# Linewidth of a Cu(111) surface state off normal

## Problem

Angle-resolved photoemission from a Cu(111) surface state is described by a model. The surface band is parabolic along the surface,

$$E_i(k_\parallel)=-D+\frac{\hbar^2k_\parallel^2}{2m^*},$$

with energies counted from the Fermi level. A spectrum is a scan of kinetic energy $E$ at fixed photon energy $h\nu$ and fixed emission angle $\theta$, measured from the surface normal.

| Quantity | Value | Status |
|---|---|---|
| Photon energy $h\nu$ | 6.5 eV | given |
| Emission angle $\theta$ | 15° | given |
| Measured width at normal emission, $\Gamma_m(0)$ | 24 meV | given |
| Measured width at angle $\theta$, $\Gamma_m(\theta)$ | 30 meV | given |
| Work function $\phi$ | 5.0 eV | assumed |
| Depth of the band bottom $D$ | 0.40 eV | assumed |
| Effective mass ratio $m^*/m$ | 0.40 | assumed |

The two readings are made up for the exercise, and instrumental broadening has been removed from them. Here $m$ is the free-electron mass. All widths are full widths at half maximum (FWHM) in energy.

**(a)** Derive the measured width for a transition between two bands that disperse along the surface normal, with hole width $\Gamma_i$ and photoelectron width $\Gamma_f$.

**(b)** Reduce the result to a two-dimensional initial state. Find the peak position for the surface band at angle $\theta$.

**(c)** Find the hole width and the hole lifetime at angle $\theta$. How much of the growth in measured width since normal emission would occur at unchanged hole width?

**(d)** Find the largest ratio $\Gamma_m/\Gamma_i$ for which the peak of this surface band is not above the Fermi level.

**(e)** A model bulk transition has its peak at the same $E$ and $\theta$. Its assumed widths are $\Gamma_i$ = 25 meV and $\Gamma_f$ = 500 meV. Its assumed perpendicular velocities are $v_{i\perp}$ = −0.20 nm/fs and $v_{f\perp}$ = 1.0 nm/fs. Its assumed parallel velocities are $v_{i\parallel}$ = 0.30 nm/fs and $v_{f\parallel}$ = 0.20 nm/fs. Find the measured width and the share of it that comes from $\Gamma_f$.

## Solution

### Premises and conventions

- $E$ is counted from the vacuum level just outside the surface, so the hole energy is $\varepsilon=E+\phi-h\nu$.
- The photon momentum is set to zero, and $k_\parallel$ is conserved without a reciprocal lattice vector.
- The hole and the photoelectron have Lorentzian spectral functions. Their widths, the matrix element and the occupation are constant across the peak.
- Perpendicular velocities are positive towards the vacuum. Parallel velocities are components along $k_\parallel$.

The unit-area Lorentzian of FWHM $\Gamma$ is

$$L(x;\Gamma)=\frac{\Gamma/2\pi}{x^2+\Gamma^2/4}.$$

### (a) Two bands with perpendicular dispersion

**Parallel momentum along the scan.** Outside the crystal,

$$k_\parallel=\frac{\sqrt{2mE}}{\hbar}\sin\theta .$$

At fixed $\theta$ a change of $E$ therefore changes $k_\parallel$ as well:

$$\frac{dk_\parallel}{dE}=\frac{\sin\theta}{\hbar}\sqrt{\frac{m}{2E}}=\frac{m\sin^2\theta}{\hbar^2k_\parallel}.$$

**Mismatch from each band.** Let $\delta=E-E_p$ be the distance from the peak and $q$ the distance of $k_\perp$ from its value at the direct transition. With the bands and $k_\parallel(E)$ linearised about the peak, the energy of band $j=i,f$ shifts by

$$\hbar v_{j\perp}q+\hbar v_{j\parallel}\frac{dk_\parallel}{dE}\,\delta=\hbar v_{j\perp}q+\eta_j\delta,\qquad \eta_j=\frac{m\,v_{j\parallel}\sin^2\theta}{\hbar k_\parallel}.$$

The hole energy $\varepsilon$ and the photoelectron energy $E$ both shift by $\delta$. Each spectral function thus has the argument $(1-\eta_j)\delta-\hbar v_{j\perp}q$.

**Sum over perpendicular momentum.** The photocurrent is proportional to

$$I(\delta)=\int_{-\infty}^{\infty}dq\;L\big((1-\eta_i)\delta-\hbar v_{i\perp}q;\Gamma_i\big)\,L\big((1-\eta_f)\delta-\hbar v_{f\perp}q;\Gamma_f\big).$$

As a function of $q$, factor $j$ is a Lorentzian with

$$\text{centre}\quad q_j=\frac{(1-\eta_j)\delta}{\hbar v_{j\perp}},\qquad \text{FWHM}\quad w_j=\frac{\Gamma_j}{\hbar|v_{j\perp}|}.$$

The overlap integral of two Lorentzians is a Lorentzian in the separation of their centres, and its FWHM is the sum of the two widths. Hence $I$ is a Lorentzian in $q_i-q_f$ of FWHM $w_i+w_f$. Since $q_i-q_f$ is proportional to $\delta$, division by the magnitude of the slope gives the width in energy:

$$\boxed{\Gamma_m=\frac{\dfrac{\Gamma_i}{|v_{i\perp}|}+\dfrac{\Gamma_f}{|v_{f\perp}|}}{\left|\dfrac{1-\eta_i}{v_{i\perp}}-\dfrac{1-\eta_f}{v_{f\perp}}\right|}}$$

The perpendicular velocities and the denominator must be nonzero. In normal emission $\sin^2\theta/k_\parallel=\hbar\sin\theta/\sqrt{2mE}$ vanishes, so both $\eta_j$ are zero.

### (b) Two-dimensional initial state

Multiply numerator and denominator by $|v_{i\perp}|$ and let $v_{i\perp}\to0$. The terms with $v_{f\perp}$ drop out:

$$\boxed{\Gamma_m=\frac{\Gamma_i}{|1-\eta_i|}=\frac{\Gamma_i}{\left|1-\dfrac{m\,v_{i\parallel}\sin^2\theta}{\hbar k_\parallel}\right|}}$$

The photoelectron lifetime no longer enters the width.

For the parabolic surface band $v_{i\parallel}=\hbar k_\parallel/m^*$, so

$$\eta_i=\frac{m}{m^*}\sin^2\theta .$$

At 15° this gives $\eta_i$ = 0.06699/0.40 = 0.1675, and $1-\eta_i$ = 0.8325.

The peak lies where the hole energy equals the band energy:

$$E_p+\phi-h\nu=-D+\frac{\hbar^2k_\parallel^2}{2m^*}=-D+\eta_iE_p .$$

Solving for $E_p$,

$$E_p=\frac{h\nu-\phi-D}{1-\eta_i}.$$

With numbers:

- $E_p$ = (6.5 eV − 5.0 eV − 0.40 eV)/0.8325 = 1.321 eV.
- The hole energy is $\varepsilon_p$ = 1.321 eV + 5.0 eV − 6.5 eV = −0.179 eV, which is below the Fermi level.
- The parallel wavevector is $k_\parallel$ = 1.52 nm⁻¹.
- The parallel velocity is $v_{i\parallel}$ = 0.441 nm/fs.

For this band the mismatch $\varepsilon-E_i$ equals $(1-\eta_i)(E-E_p)$ without linearisation, because $k_\parallel^2$ is proportional to $E$.

### (c) Hole width, lifetime and growth of the linewidth

Since $1-\eta_i$ is positive, the hole width is

$$\Gamma_i=(1-\eta_i)\,\Gamma_m(\theta).$$

Thus $\Gamma_i$ = 0.8325 × 30 meV = **25.0 meV**.

If the hole width is due to decay alone, the hole population falls as $e^{-\Gamma_it/\hbar}$ and the lifetime is

$$\tau_i=\frac{\hbar}{\Gamma_i}.$$

This gives $\tau_i$ = **26.4 fs**. Inserting the measured width without correction would give 21.9 fs.

**Check at half maximum.** Move from $E_p$ to $E_p+\Gamma_m/2$, a step of 15.0 meV. The band energy, followed along $k_\parallel(E)$, rises by 2.51 meV. The mismatch between hole energy and band energy is therefore 12.5 meV, which is $\Gamma_i/2$, as the half-maximum of the hole's Lorentzian requires.

**Growth since normal emission.** At $\theta=0$ the measured width is the hole width, 24 meV. The growth separates into two terms:

$$\Gamma_m(\theta)-\Gamma_m(0)=\Gamma_m(0)\left[\frac{1}{1-\eta_i}-1\right]+\frac{\Gamma_i(\theta)-\Gamma_i(0)}{1-\eta_i}.$$

The first term is the growth at unchanged hole width, and the second comes from the change of hole width.

| Contribution | Value |
|---|---|
| Total growth | 6.00 meV |
| Growth at unchanged hole width | 4.83 meV |
| Growth from the change of hole width | 1.17 meV |

The fixed-angle geometry thus accounts for 80.5 % of the growth. The hole width itself changes by 0.976 meV.

### (d) Largest ratio for an occupied peak

A peak not above the Fermi level has $\varepsilon_p\le0$, or $E_p\le h\nu-\phi$. For $0\le\eta_i<1$, inserting $E_p$ from part (b) gives

$$\frac{h\nu-\phi-D}{1-\eta_i}\le h\nu-\phi .$$

Since $h\nu-\phi-D$ is positive, this rearranges to

$$\boxed{\frac{\Gamma_m}{\Gamma_i}=\frac{1}{1-\eta_i}\le\frac{h\nu-\phi}{h\nu-\phi-D}}$$

The bound is 1.50 eV/1.10 eV = **1.36**. It is reached when the peak meets the Fermi level, where $\eta_i=D/(h\nu-\phi)$. The corresponding angle is

$$\theta_F=\arcsin\sqrt{\frac{m^*}{m}\,\frac{D}{h\nu-\phi}},$$

which equals 19.1°. This ratio refers to the width of the spectral function, without the Fermi cutoff.

The ratio $\Gamma_m/\Gamma_i$ starts at 1 in normal emission, rises ever more steeply with angle and meets the bound at $\theta_F$, beyond which the peak lies above the Fermi level. The curve shows $1/(1-\eta_i)$ against $\theta$ for $m^*/m$ = 0.40, and the marked lines hold for $h\nu$ = 6.5 eV, $\phi$ = 5.0 eV and $D$ = 0.40 eV.

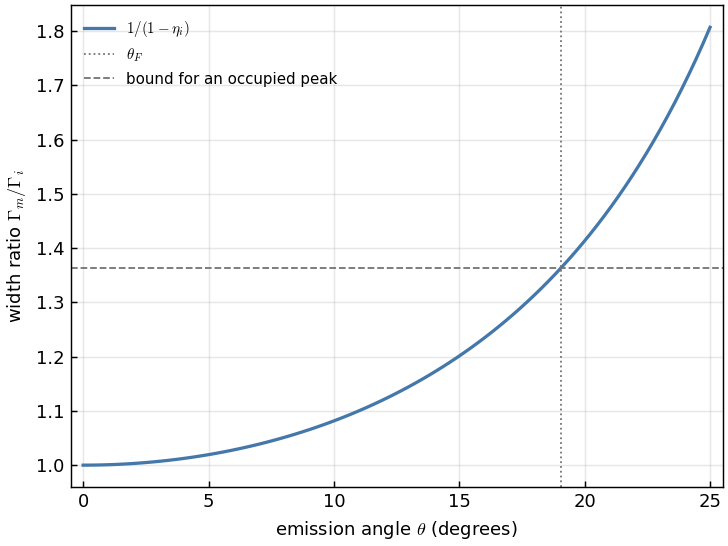

### (e) Bulk transition at the same energy and angle

The common factor in the two $\eta_j$ is

$$\frac{m\sin^2\theta}{\hbar k_\parallel},$$

which equals 0.380 fs/nm. Therefore:

- $\eta_i$ = 0.380 fs/nm × 0.30 nm/fs = 0.114.
- $\eta_f$ = 0.380 fs/nm × 0.20 nm/fs = 0.0759.

The two terms of the numerator in part (a) are:

- Hole: 25 meV/(0.20 nm/fs) = 125 meV fs/nm.
- Photoelectron: 500 meV/(1.0 nm/fs) = 500 meV fs/nm.

The denominator is

|0.886/(−0.20 nm/fs) − 0.924/(1.0 nm/fs)| = 5.35 fs/nm.

The measured width is

$\Gamma_m$ = (125 + 500) meV fs/nm ÷ 5.35 fs/nm = **117 meV**.

The photoelectron term supplies 80.0 % of it. Setting both $\eta_j$ to zero would give 104 meV, which is too small for this transition.

### Results

| Quantity | Result for the model |
|---|---|
| Surface-state hole width at 15° | 25.0 meV |
| Surface-state hole lifetime at 15° | 26.4 fs |
| Largest $\Gamma_m/\Gamma_i$ for an occupied peak | 1.36 |
| Measured width of the bulk transition | 117 meV |